## Problem

A SiGe nanosheet of thickness $t$ = 8 nm and width $w$ = 40 nm holds Ge at an atomic fraction $c$ = 30 percent. Three-dimensional SIMS is to give the local Ge fraction with a relative standard deviation $p$ = 5 percent from the Ge counts of a single voxel. The model takes an assumed atomic density $n$ = 4.8 × 10²² cm$^{-3}$ for the alloy and an assumed useful yield $\eta$ = 0.01 for Ge.

1. Find the edge $a$ of the smallest cubic voxel.
2. Decide whether that cube fits into the sheet. Find the lateral edge of a square voxel that spans the full thickness, and of one that spans a depth slice $s$ = 2 nm.
3. The beam is focused to a spot of $d$ = 5 nm. Find the precision for a cube of edge $d$, and the useful yield at which this cube would reach the required $p$.

## Solution, as comments on the wording

**"Useful yield."** Here $\eta$ is the number of detected Ge ions, summed over all isotopes, divided by the number of Ge atoms removed from the voxel. Each atom is removed once and gives at most one count, so $\eta$ is the probability that a removed Ge atom is counted. The values of $\eta$ and $n$ are taken as known without error, background counts are absent, and the whole voxel is consumed.

**"Counts."** A voxel of volume $V$ has $M=nV$ atomic sites. Let each site hold Ge with probability $c$, independently of the others, and let each Ge atom be counted independently with probability $\eta$. A site then yields a count with probability $\eta c$, and the total count $K$ is binomial:

$$\langle K\rangle=\eta cM,\qquad \operatorname{Var}K=\eta cM(1-\eta c).$$

The fraction is estimated by $\hat c=K/(\eta M)$. Since $\hat c$ is proportional to $K$, both have the same relative standard deviation:

$$p^2=\frac{\operatorname{Var}K}{\langle K\rangle^2}=\frac{1-\eta c}{\eta c\,nV}.$$

**"Smallest."** Solving for the volume of a cube, $V=a^3$, gives

$$a_{\rm bin}=\left[\frac{1-\eta c}{p^2\eta nc}\right]^{1/3}.$$

Poisson counting sets the variance equal to the mean, which replaces $1-\eta c$ by 1:

$$a=\left[\frac{1}{p^2\,\eta\,n\,c}\right]^{1/3}.$$

The relative error falls as $a^{-3/2}$, so every smaller cube misses the required $p$ under Poisson counting. The units agree: $p$, $\eta$ and $c$ are pure numbers, and $n^{-1/3}$ is a length.

**Part 1, the numbers.** The density of countable Ge atoms is $\eta nc$ = 0.144 nm$^{-3}$. The required mean count is $1/p^2$ = 400. Their quotient is the volume $V$ = 2778 nm$^3$, and its cube root is

**$a$ = 14.06 nm.**

The binomial form gives $a_{\rm bin}$ = 14.04 nm. The Poisson form therefore lengthens the edge by 0.10 percent in this model.

**"Requires."** Could a cleverer treatment of the same Ge count do better? For $0<\eta c<1$ the binomial distribution has the Fisher information

$$I(c)=\frac{\eta M}{c(1-\eta c)}.$$

The Cramér–Rao theorem bounds the variance of every unbiased estimator based on $K$ from below by $1/I(c)$. The estimator $\hat c$ has

$$\operatorname{Var}\hat c=\frac{\operatorname{Var}K}{\eta^2M^2}=\frac{c(1-\eta c)}{\eta M}=\frac1{I(c)},$$

so it attains the bound. No unbiased estimator that uses the Ge count alone permits a smaller voxel at the same $p$.

**"Local Ge fraction."** Two quantities can bear this name: the probability $c$ that describes the alloy, and the fraction $N/M$ of sites that Ge occupies in this particular voxel. The relative variance for $c$ splits into two parts:

$$\frac{1-\eta c}{\eta cM}=\frac{1-\eta}{\eta cM}+\frac{1-c}{cM}.$$

The first part comes from the atoms that escape detection. The second comes from the random occupation of the sites. For the voxel of part 1, the second part alone corresponds to a relative standard deviation of 0.418 percent.

If the voxel's own content is sought, $N$ is fixed and the first part remains. With $N=cM$, the edge becomes

$$a_{\rm own}=\left[\frac{1-\eta}{p^2\eta nc}\right]^{1/3},$$

which is 14.01 nm here. At $\eta=1$ this edge formally vanishes, because every Ge atom is counted. The uncertainty of the alloy parameter $c$ remains at $\eta=1$ as long as $c<1$.

**"Focused."** Let a fine beam divide the voxel into pixels with $M_1,M_2,\dots$ sites, at unchanged $\eta$. The pixel counts are independent binomial variables with the same probability $\eta c$. Their sum is binomial with $M=M_1+M_2+\cdots$ sites, just as for a voxel read in one piece. The spot size thus drops out of $p$. The same argument applies to layers removed in successive passes: the number of passes does not change the number of atoms in the voxel.

**"Cubic" (part 2).** The edge $a$ exceeds the thickness $t$, so the cube does not fit into the sheet. The counting condition fixes the volume and leaves the shape free. A square voxel of depth $h$ needs the lateral edge

$$L(h)=\sqrt{\frac{V}{h}}=\frac{1}{p\sqrt{\eta nc\,h}}.$$

| Depth $h$ (nm) | Lateral edge $L$ (nm) |
|---|---|
| 8 | 18.6 |
| 2 | 37.3 |

Both lateral edges are smaller than the width $w$. Counting statistics therefore allow slices of depth $s$, at the price of a wider voxel: dividing $h$ by four doubles $L$.

**"A spot of $d$" (part 3).** A cube of edge $d$ yields the mean count

$$\langle K\rangle=\eta nc\,d^3,$$

which equals 18. Under Poisson counting its relative standard deviation is $1/\sqrt{\langle K\rangle}$ = **23.6 percent**. The same value follows from the scaling $p\,(a/d)^{3/2}$.

To recover the required precision in this cube, keep the factor $1-\eta c$, since the yield is now the unknown. With $M_d=nd^3$ sites,

$$p^2=\frac{1-\eta_d c}{\eta_d cM_d}\quad\Rightarrow\quad \eta_d cM_dp^2=1-\eta_d c\quad\Rightarrow\quad \eta_d=\frac{1}{c\,(1+p^2M_d)}.$$

The cube has $M_d$ = 6000 sites, so **$\eta_d$ = 0.208**, which is 20.8 times the assumed yield. The Poisson form would ask for $1/(p^2ncd^3)$ = 0.222. The two values differ by the factor $1+1/(p^2M_d)$, which tends to 1 as the number of sites grows at fixed $p$.

**What sets the limit.** At fixed $p$, $n$ and $c$, the Poisson edge scales as $\eta^{-1/3}$. Halving the edge of the cube therefore takes eight times the useful yield. At fixed yield, the same halving multiplies the relative error by $2^{3/2}$.

The useful yield $\eta$ is varied in the figure, which shows the three cube edges $a$, $a_{\rm bin}$ and $a_{\rm own}$ at fixed $p$ = 5 percent, $c$ = 30 percent and $n$ = 4.8 × 10²² cm$^{-3}$. At low yield the curves nearly coincide and lie above the sheet thickness $t$; towards $\eta=1$ they separate, and $a_{\rm own}$ falls fastest. The binomial edge comes down to the spot size $d$ at $\eta_d$ = 0.208.

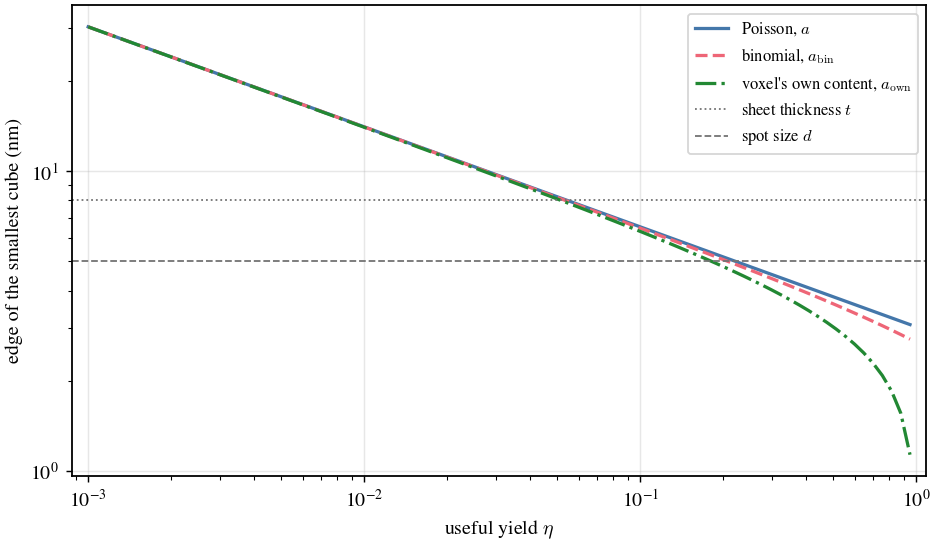

